The next run is a sum-over-states calculation of Landau diamagnetism in the uniform gas of independent electrons at zero temperature, at wave number $q=k_F/2$. It is a test with a known answer, meant to check the code before it is used on a crystal. The quantity is the static response $\chi$ of the particle current to a vector potential: a diamagnetic term equal to the density $n$, plus a negative paramagnetic sum over electron-hole pairs. Spin magnetism is left out. The case $q=k_F$ shows what the pair-energy cut-off $\Omega$ does to that sum.

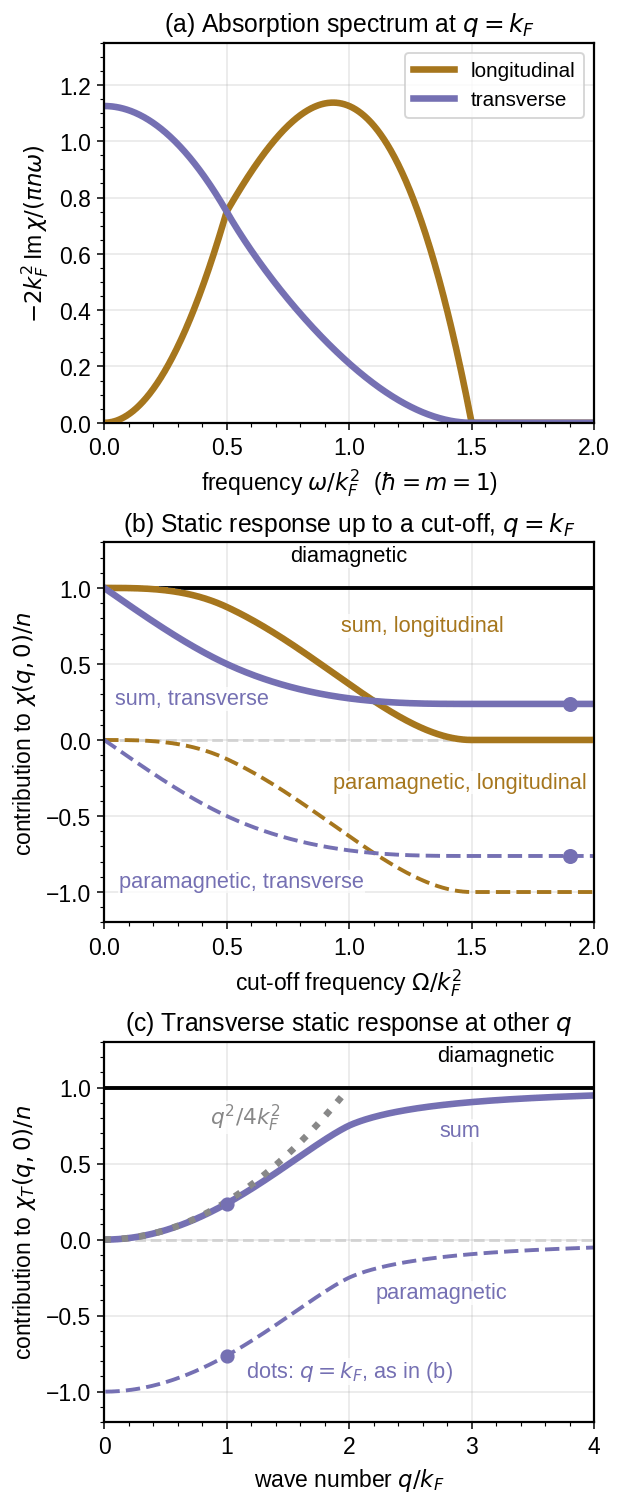

**Choose the diamagnetic term first.** There are two ways to supply it:

- **Route A** adds the density $n$ to the transverse pair sum.
- **Route B** subtracts the longitudinal pair sum, truncated at the same $\Omega$. The complete longitudinal sum is $-n$, because a static gradient potential carries no field and can drive no current.

Route B looks like error cancellation, and panel (b) lets us test it. At $\Omega=k_F^2$, route A is the solid blue curve, about 0.27. Route B is the blue dashed curve minus the olive dashed one, about $-0.73+0.63=-0.10$. Since positive transverse $\chi$ means diamagnetism, B has turned the gas into a paramagnet. It does so at every non-zero cut-off to the left of the point where the dashed curves cross.

Panel (a) shows why the truncation errors don't match. The area under each curve up to $\Omega$ is the size of its pair sum, in units of $n$. Longitudinal coupling is proportional to the pair energy, so slow pairs barely count. Transverse coupling uses momentum perpendicular to $\mathbf q$, which the fastest pairs lack. A cut-off therefore removes mainly longitudinal weight.

For the gas, I will use A for the result and keep B as a diagnostic. Their difference, A − B, is exactly the solid olive curve, so its approach to zero tells us when the two routes agree.

**Set the cut-off from $q$.** The fastest pair has energy $qk_F+q^2/2$ (with $\hbar=m=1$), which is where the olive spectrum ends in panel (a). For $q=k_F/2$ this edge moves down to $0.625\,k_F^2$. I will scan $\Omega$ from zero to $0.7\,k_F^2$. Route B should start negative, change sign before the edge, and join A there.

**Set the tolerance from the remainder.** Panel (c) shows the price of the lower cut-off: as $q$ falls, the dashed curve approaches $-1$ and the answer is what survives the cancellation. At $k_F/2$ we expect $\chi_T/n\approx0.062$, so an error of 0.01 in the pair sum would spoil the result by about 16%. Going straight to $q=0.1\,k_F$ would leave only 0.0025 to resolve.

The moderate $q$ is enough because the departure from the dotted parabola is regular. Let $R$ be the solid curve divided by the parabola. At $q=k_F$, $R=0.948$; its leading deviation from 1 scales as $q^2$, so halving $q$ should reduce the deviation about fourfold. The two runs then combine as

$$R_0=\frac{4R(k_F/2)-R(k_F)}{3}.$$

With the expected $R(k_F/2)=0.987$, this gives $R_0=1.000$, the Landau limit. To keep the new run's contribution to the error in $R_0$ below 1%, $R(k_F/2)$ must be good to 0.0075. Multiplied by the parabola's value, $1/16$, that allows an error of only about $5\times10^{-4}$ in $\chi_T/n$.

**Keep the mesh test separate.** Choose $\mathbf q$ so that it connects points of the $\mathbf k$ mesh, and count $n$ on that same mesh. The full longitudinal cancellation then holds even on a coarse mesh. A zero in A − B certifies the cut-off and the longitudinal coupling, but says nothing about mesh convergence. For that, refine the mesh at fixed $q$ until $\chi_T/n$ moves by less than the tolerance.

**Read the outcome in this order.**

1. If A − B stays finite above the edge, check the longitudinal coupling, the pair list and the density count.
2. If it vanishes but $\chi_T/n$ still drifts, refine the mesh.
3. If $\chi_T/n$ settles away from 0.062, inspect the transverse coupling.
4. If all three tests pass, take both routes to the crystal. Fast interband pairs there can carry nearly equal longitudinal and transverse weight at small $q$, so B may converge sooner; a fresh cut-off scan decides.